# Orbital phase continuity from the third-order energy

## Premises and conventions

I want to find how the signs of the couplings around a cycle of orbitals enter the energy of a closed shell. I work from three premises.

1. The electrons are independent and move under a real symmetric one-electron Hamiltonian $H$ in a finite basis of real orthonormal orbitals $\phi_p$. I write $H=H_0+V$. The part $H_0$ is diagonal with elements $\varepsilon_p$, and $V$ has the elements $h_{pq}=\langle\phi_p|H|\phi_q\rangle$ for $p\ne q$, with $h_{pp}=0$.
2. In the unperturbed state, $N_D$ orbitals are doubly occupied and the rest are empty. I call the occupied ones donors ($d,d'$) and the empty ones acceptors ($a,a'$). Every donor lies below every acceptor, so each gap $\Delta_{da}=\varepsilon_a-\varepsilon_d$ is positive. The smallest gap is $\Delta$. Donors may be degenerate with one another, and so may acceptors.
3. The coupling obeys $\lVert V\rVert<\Delta/2$, where $\lVert V\rVert$ is the largest modulus of an eigenvalue of $V$.

With the eigenvalues $\lambda_j$ of $H$ in ascending order, the energy is

$$E=2\sum_{j=1}^{N_D}\lambda_j .$$

The combinations $(\phi_p\pm\phi_q)/\sqrt2$ have the mean energies $(\varepsilon_p+\varepsilon_q)/2\pm h_{pq}$, so the sum is the lower one when $h_{pq}<0$. I therefore call a coupled pair **in phase** if $h_{pq}<0$ and **out of phase** if $h_{pq}>0$.

## 1. The energy as a sum over closed walks

To allow for degenerate donors, I expand the sum of the occupied levels as a whole. I take a counterclockwise contour $\Gamma$ in the complex $z$ plane that encloses the donor energies, crosses the real axis at the middle of the smallest gap, and stays at least $\Delta/2$ from every $\varepsilon_p$.

By Weyl's inequality, each ordered eigenvalue moves by at most $\lVert V\rVert$ when $V$ is added. Premise 3 then keeps the lowest $N_D$ eigenvalues inside $\Gamma$ and the others outside. Since $\mathrm{Tr}(z-H)^{-1}=\sum_j(z-\lambda_j)^{-1}$, the residue theorem gives

$$E=2\oint_\Gamma\frac{dz}{2\pi i}\,z\,\mathrm{Tr}\,(z-H)^{-1}. \tag{1}$$

Let $G=(z-H_0)^{-1}$, which is diagonal with elements $1/(z-\varepsilon_p)$. On the contour $\lVert VG\rVert\le 2\lVert V\rVert/\Delta<1$, so the geometric series

$$(z-H)^{-1}=\sum_{n=0}^\infty G\,(VG)^n$$

converges uniformly and I can integrate it term by term. The term $n=0$ gives $E^{(0)}=2\sum_d\varepsilon_d$. For $n\ge1$, the relation $dG/dz=-G^2$ and the cyclic property of the trace give

$$\frac{d}{dz}\mathrm{Tr}\,(GV)^n=-n\,\mathrm{Tr}\,[G(VG)^n].$$

I insert this in (1) and integrate by parts. A closed contour leaves no boundary term, so

$$E^{(n)}=\frac2n\oint_\Gamma\frac{dz}{2\pi i}\,\mathrm{Tr}\,(GV)^n. \tag{2}$$

Written out in the basis, the trace is a sum over closed walks $p_1\to p_2\to\dots\to p_n\to p_1$. Each step supplies a coupling and each visit supplies a factor $1/(z-\varepsilon_p)$:

$$E^{(n)}=\frac2n\sum_{\text{walks}}P\,R, \tag{3}$$

$$P=h_{p_1p_2}h_{p_2p_3}\cdots h_{p_np_1},\qquad R=\oint_\Gamma\frac{dz}{2\pi i}\prod_{j=1}^n\frac1{z-\varepsilon_{p_j}}.$$

The phases sit in $P$. The energies and occupations sit in $R$, which is the sum of the residues at the donor energies.

If a walk visits no donor, no pole is enclosed and $R=0$. For $n\ge2$ the integrand falls at least as fast as $z^{-2}$, so all its residues add to zero, and $R$ also equals minus the sum of the residues at the acceptor energies. Hence $R=0$ for a walk that visits no acceptor. A contributing walk must visit both kinds of orbital.

## 2. First, second and third order

The first-order energy vanishes because $h_{pp}=0$.

At second order each donor–acceptor pair gives two walks, one starting from each end. Both have $P=h_{da}^2$ and $R=1/(\varepsilon_d-\varepsilon_a)=-1/\Delta_{da}$, so

$$E^{(2)}=-2\sum_{d,a}\frac{h_{da}^2}{\Delta_{da}}. \tag{4}$$

This term is independent of the signs of the couplings.

At third order, $h_{pp}=0$ forces a closed walk to visit three different orbitals, which form a triangle. Each triangle is traversed by six walks, from three starting points in two directions, and all six have the same $P$ and $R$. By (3), one triangle contributes $(2/3)\cdot6\,PR=4PR$, and $E^{(3)}$ is the sum of these contributions. Two kinds of triangle contain both a donor and an acceptor.

**One donor and two acceptors.** The enclosed pole is $z=\varepsilon_d$, and its residue is

$$R=\frac1{(\varepsilon_d-\varepsilon_a)(\varepsilon_d-\varepsilon_{a'})}=\frac1{\Delta_{da}\Delta_{da'}}.$$

The contribution of the triangle is

$$E^{(3)}_{daa'}=+\frac{4\,h_{da}h_{aa'}h_{a'd}}{\Delta_{da}\Delta_{da'}}. \tag{5}$$

**Two donors and one acceptor.** I use minus the residue at the single pole outside the contour, $z=\varepsilon_a$:

$$R=-\frac1{(\varepsilon_a-\varepsilon_d)(\varepsilon_a-\varepsilon_{d'})}=-\frac1{\Delta_{da}\Delta_{d'a}}.$$

The contribution is

$$E^{(3)}_{dd'a}=-\frac{4\,h_{dd'}h_{d'a}h_{ad}}{\Delta_{da}\Delta_{d'a}}. \tag{6}$$

Neither formula has a donor–donor or acceptor–acceptor energy difference in its denominator, so both hold for degenerate pairs.

## 3. The phase conditions

The gaps are positive. A triangle with one donor therefore lowers the energy when $P<0$, and a triangle with two donors lowers it when $P>0$.

The sign of each basis orbital is my choice. Replacing $\phi_p$ by $-\phi_p$ reverses the two couplings of the triangle that meet at $p$ and leaves $P$ unchanged. The phase of a single link thus depends on my choice, while the sign of the product around the cycle does not.

I use this freedom to put both donor–acceptor links in phase. In (5) I choose the signs of the two acceptors, and in (6) those of the two donors. The product of these two couplings is then positive, and the remaining link decides the sign:

- In (5) the energy has the sign of $h_{aa'}$, so stabilisation requires $h_{aa'}<0$.
- In (6) the energy has the sign of $-h_{dd'}$, so stabilisation requires $h_{dd'}>0$.

These are the **Fukui–Inagaki conditions**. A triangle containing both kinds of orbital, with three nonzero couplings, is stabilising at third order precisely when the orbital signs can be chosen so that, simultaneously,

1. each donor–acceptor link is in phase;
2. each acceptor–acceptor link is in phase;
3. each donor–donor link is out of phase.

I call the phase **continuous** when such a choice exists and **discontinuous** when it does not. A discontinuous triangle raises the energy by the amount by which a continuous one with the same gaps and coupling magnitudes lowers it.

## 4. The two signs from the density matrix

I can recover both signs by a second route for an isolated set of three orbitals. Let $\rho$ be twice the projector onto the occupied eigenvectors of $H$. Since $h_{pq}$ occupies two places in the symmetric matrix, the Hellmann–Feynman theorem gives $\partial E/\partial h_{pq}=2\rho_{pq}$.

For one donor, I first set $h_{aa'}=0$. To first order the occupied orbital is

$$\psi_d=\phi_d-\frac{h_{da}}{\Delta_{da}}\phi_a-\frac{h_{da'}}{\Delta_{da'}}\phi_{a'},$$

so at second order $\rho_{aa'}=2h_{da}h_{da'}/(\Delta_{da}\Delta_{da'})$. Restoring $h_{aa'}$ adds $2\rho_{aa'}h_{aa'}$ to the energy, which is (5).

For two donors, I set $h_{dd'}=0$ and follow the empty orbital,

$$\psi_a=\phi_a+\frac{h_{da}}{\Delta_{da}}\phi_d+\frac{h_{d'a}}{\Delta_{d'a}}\phi_{d'}.$$

Completeness gives $\rho=2(1-|\psi_a\rangle\langle\psi_a|)$, so at second order $\rho_{dd'}=-2h_{da}h_{d'a}/(\Delta_{da}\Delta_{d'a})$. Then $2\rho_{dd'}h_{dd'}$ is (6).

With the donor–acceptor links in phase, electrons enter the combination of two acceptors that has coefficients of like sign, and they leave the corresponding combination of two donors. Energy is gained if the combination being filled is bonding, or if the combination being emptied is antibonding.

## 5. Longer rings

For the trienes I need rings of four orbitals, so I extend the result to a ring of $n\ge3$ distinct orbitals with $m\ge1$ donors and $k=n-m\ge1$ acceptors. There are $2n$ walks that go once around it, and (3) gives its contribution at order $n$ as

$$E_{\text{ring}}=4PR. \tag{7}$$

To find the sign of $R$, I define $F(z)=\prod_a(\varepsilon_a-z)^{-1}$ over the acceptors of the ring. It is analytic inside $\Gamma$, and

$$R=(-1)^k\oint_\Gamma\frac{dz}{2\pi i}\,\frac{F(z)}{\prod_d(z-\varepsilon_d)}=(-1)^k\,\frac{F^{(m-1)}(\xi)}{(m-1)!}. \tag{8}$$

The integral is the divided difference of $F$ at the $m$ donor energies. The last equality is the mean value theorem for divided differences, with $\xi$ in the closed interval spanned by those energies.

For real $z$ below the acceptor energies, each factor of $F$ and all its derivatives are positive. By the product rule the same holds for $F$, so $R$ has the sign $(-1)^k$. If $q$ links are out of phase and the other $n-q$ are in phase, $P$ has the sign $(-1)^{n-q}$. With $n+k=m+2k$, I obtain

$$\operatorname{sgn}E_{\text{ring}}=(-1)^{m+q}. \tag{9}$$

A ring is stabilising when $m+q$ is odd. For $n=3$ this reproduces (5) and (6).

Now suppose that the donors form one unbroken arc of the ring. There are then $m-1$ donor–donor links, and the three phase conditions prescribe $q=m-1$, which makes $m+q$ odd. Conversely, I can meet the conditions on $n-1$ links by choosing orbital signs one after another along the ring. A sign change preserves the parity of $q$, so the last link also meets its condition if $m+q$ is odd. For a ring with one donor arc and one acceptor arc, phase continuity and stabilisation are therefore equivalent.

## 6. Linear and cross-conjugated trienes

I compare Hückel models of linear hexatriene, CH₂=CH–CH=CH–CH=CH₂, and the cross-conjugated triene, CH₂=CH–C(=CH₂)–CH=CH₂. Each carbon carries one orthonormal $p$ orbital $\chi$, with a common energy that I take as zero. The resonance integral is $-t$ across a double bond, $-s$ across a single bond and zero between atoms that are not bonded, with $t,s>0$.

I label the terminal double bonds $A$ and $C$ and the central one $B$. Each double bond $X$ has atoms $X1$ and $X2$ and supplies a donor and an acceptor:

$$\pi_X=\frac{\chi_{X1}+\chi_{X2}}{\sqrt2},\quad\varepsilon=-t;\qquad\pi_X^*=\frac{\chi_{X1}-\chi_{X2}}{\sqrt2},\quad\varepsilon=+t.$$

In both isomers a single bond joins $A1$ to $B1$. The second single bond joins $C1$ to $B2$ in the linear isomer, for which I set $\sigma=+1$. It joins $C1$ to $B1$ in the cross-conjugated isomer, for which $\sigma=-1$.

The single bonds make up $V$. Each coupling is $-s$ times the two orbital coefficients at the joined atoms. With rows $\pi_B,\pi_B^*$ and columns $\pi_A,\pi_A^*,\pi_C,\pi_C^*$, the nonzero couplings are

$$W=-\frac s2\begin{pmatrix}1&1&1&1\\1&1&-\sigma&-\sigma\end{pmatrix}. \tag{10}$$

In the atomic basis, $V$ describes two separate pairs of atoms in the linear isomer and a three-atom chain in the other. Its norms are $s$ and $\sqrt2\,s$ respectively. Since $\Delta=2t$, premise 3 holds for both isomers when $\sqrt2\,s<t$.

### Orders up to three

Three donors give $E^{(0)}=-6t$. Four donor–acceptor pairs are coupled, each with $h^2=s^2/4$ and gap $2t$, so (4) gives $E^{(2)}=-s^2/t$ for either isomer.

Every step of a walk passes between the central bond and a terminal bond. A closed walk therefore has an even number of steps, and all odd orders vanish. **These models contain no triangle, and their third-order energy is zero.** To distinguish them I have to apply the phase conditions at fourth order, through (7).

### The four-membered rings

A closed four-step walk that revisits an orbital uses each of its links an even number of times, so it is independent of $\sigma$. The ring within $A$ and $B$ contains no $\sigma$, and the ring within $B$ and $C$ contains $\sigma^2=1$.

Four rings remain. They have the form $x\to\pi_B\to y\to\pi_B^*\to x$, with $x$ on $A$ and $y$ on $C$, and by (10) each has $P=-\sigma s^4/16$. For $R$, I put $F=(t-z)^{-k}$ and $\xi=-t$ in (8):

$$R=\frac{(-1)^k}{(2t)^{n-1}}\binom{n-2}{m-1}. \tag{11}$$

With $n=4$, equations (7) and (11) give:

| $x$ | $y$ | Donors $m$ | $R$ | $4PR$ |
|---|---|---|---|---|
| $\pi_A$ | $\pi_C^*$ | 2 | $1/(4t^3)$ | $-\sigma s^4/(16t^3)$ |
| $\pi_A^*$ | $\pi_C$ | 2 | $1/(4t^3)$ | $-\sigma s^4/(16t^3)$ |
| $\pi_A$ | $\pi_C$ | 3 | $-1/(8t^3)$ | $+\sigma s^4/(32t^3)$ |
| $\pi_A^*$ | $\pi_C^*$ | 1 | $-1/(8t^3)$ | $+\sigma s^4/(32t^3)$ |

In each ring the donors form one arc, so the phase conditions apply. The signs in (10) give $q=1$ for the linear isomer and $q=0$ for the cross-conjugated one.

The first two rings connect the donor of one terminal bond to the acceptor of the other. They are continuous in the linear isomer. In the first ring, for example, reversing $\pi_B$ and $\pi_C^*$ puts the donor pair $\pi_A,\pi_B$ out of phase and the other three links in phase. In the cross-conjugated isomer $m+q$ is even for these two rings, and they are discontinuous.

The last two rings have the opposite preference, with half the weight. The four together contribute $-\sigma s^4/(16t^3)$, so

$$E_{\text{lin}}-E_{\text{cross}}=-\frac{s^4}{8t^3}+O(s^6/t^5). \tag{12}$$

### The whole fourth-order term

To include the remaining walks I return to (2), with $u=1/(z+t)$ and $v=1/(z-t)$. The central and terminal blocks of $G$ are $G_B=\mathrm{diag}(u,v)$ and $G_T=\mathrm{diag}(u,v,u,v)$. From (10),

$$WG_TW^{\mathsf T}=\frac{s^2}4(u+v)\begin{pmatrix}2&1-\sigma\\1-\sigma&2\end{pmatrix}.$$

Walks starting on the centre and walks starting on a terminal bond contribute equally to the trace. Using $(1-\sigma)^2=2(1-\sigma)$, I find

$$\mathrm{Tr}\,(GV)^4=2\,\mathrm{Tr}\,(G_BWG_TW^{\mathsf T})^2=\frac{s^4}2(u+v)^2\left[u^2+v^2+(1-\sigma)uv\right].$$

The contour integrals of $u^4$ and $v^4$ vanish. By (11), those of $u^3v$, $u^2v^2$ and $uv^3$ are $-1$, $2$ and $-1$ in units of $1/(8t^3)$. In these units $(u+v)^2(u^2+v^2)$ gives $-2+4-2=0$, and $(u+v)^2uv$ gives $-1+4-1=2$. With the prefactor $2/4$ from (2), the energy is

$$E=-6t-\frac{s^2}t+\frac{(1-\sigma)s^4}{16t^3}+O(s^6/t^5). \tag{13}$$

The part proportional to $\sigma$ is the sum of the four rings. The remaining walks give $s^4/(16t^3)$ in both isomers.

## 7. Numerical illustration

I assume the round model parameters $t=$ 3 eV and $s=$ 2 eV, so the energies below belong to the model. The larger norm, $\sqrt2\,s=$ 2.83 eV, is below $t$, and the series converges for both isomers. The last row of the table is twice the sum of the three lowest eigenvalues of each $6\times6$ Hückel matrix.

| Quantity | Linear | Cross-conjugated |
|---|---|---|
| $E^{(0)}$ (eV) | -18.000 | -18.000 |
| $E^{(2)}$ (eV) | -1.333 | -1.333 |
| $E^{(3)}$ (eV) | 0 | 0 |
| Two rings with $m=2$, together (meV) | -74.1 | 74.1 |
| Rings with $m=1$ and $m=3$, together (meV) | 37.0 | -37.0 |
| Remaining fourth-order walks (meV) | 37.0 | 37.0 |
| Sum through fourth order (eV) | -19.333 | -19.259 |
| Diagonalisation (eV) | -19.330 | -19.266 |

Equation (12) gives $E_{\text{lin}}-E_{\text{cross}}=$ -74.1 meV at fourth order, and diagonalisation gives -63.2 meV. Both place the linear triene lower. Of the fourth-order difference, -148.1 meV comes from the two rings that join a terminal donor to the opposite terminal acceptor, and 74.1 meV from the other two. The linear isomer thus owes its lower fourth-order energy to the two terminal-donor to terminal-acceptor rings, whose phase is continuous in the linear triene and discontinuous in the cross-conjugated one.

The single-bond coupling $s$ is varied in the plot of $E_{\text{lin}}-E_{\text{cross}}$, with $t=$ 3 eV held fixed; premise 3 holds for both isomers to the left of the line at $s=$ 2.12 eV. The two rings with $m=2$ favour the linear triene, and at every $s$ the other two cancel half of their contribution, which leaves the fourth-order difference (12). Diagonalisation follows (12) closely at small $s$ and gives a difference of the same sign but somewhat smaller magnitude as $s$ grows.

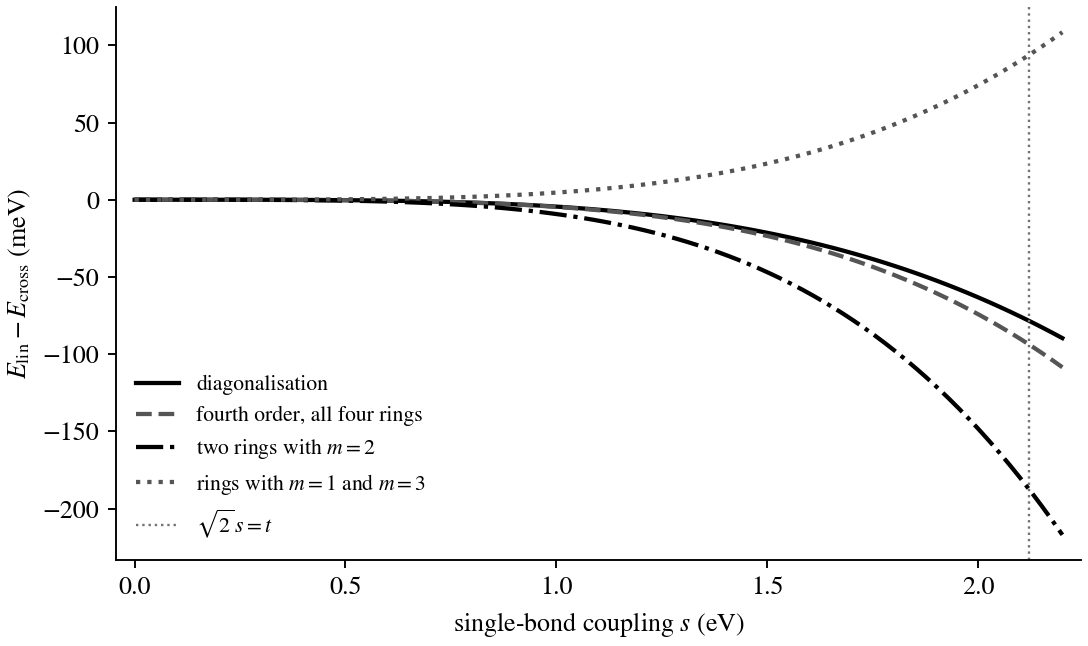

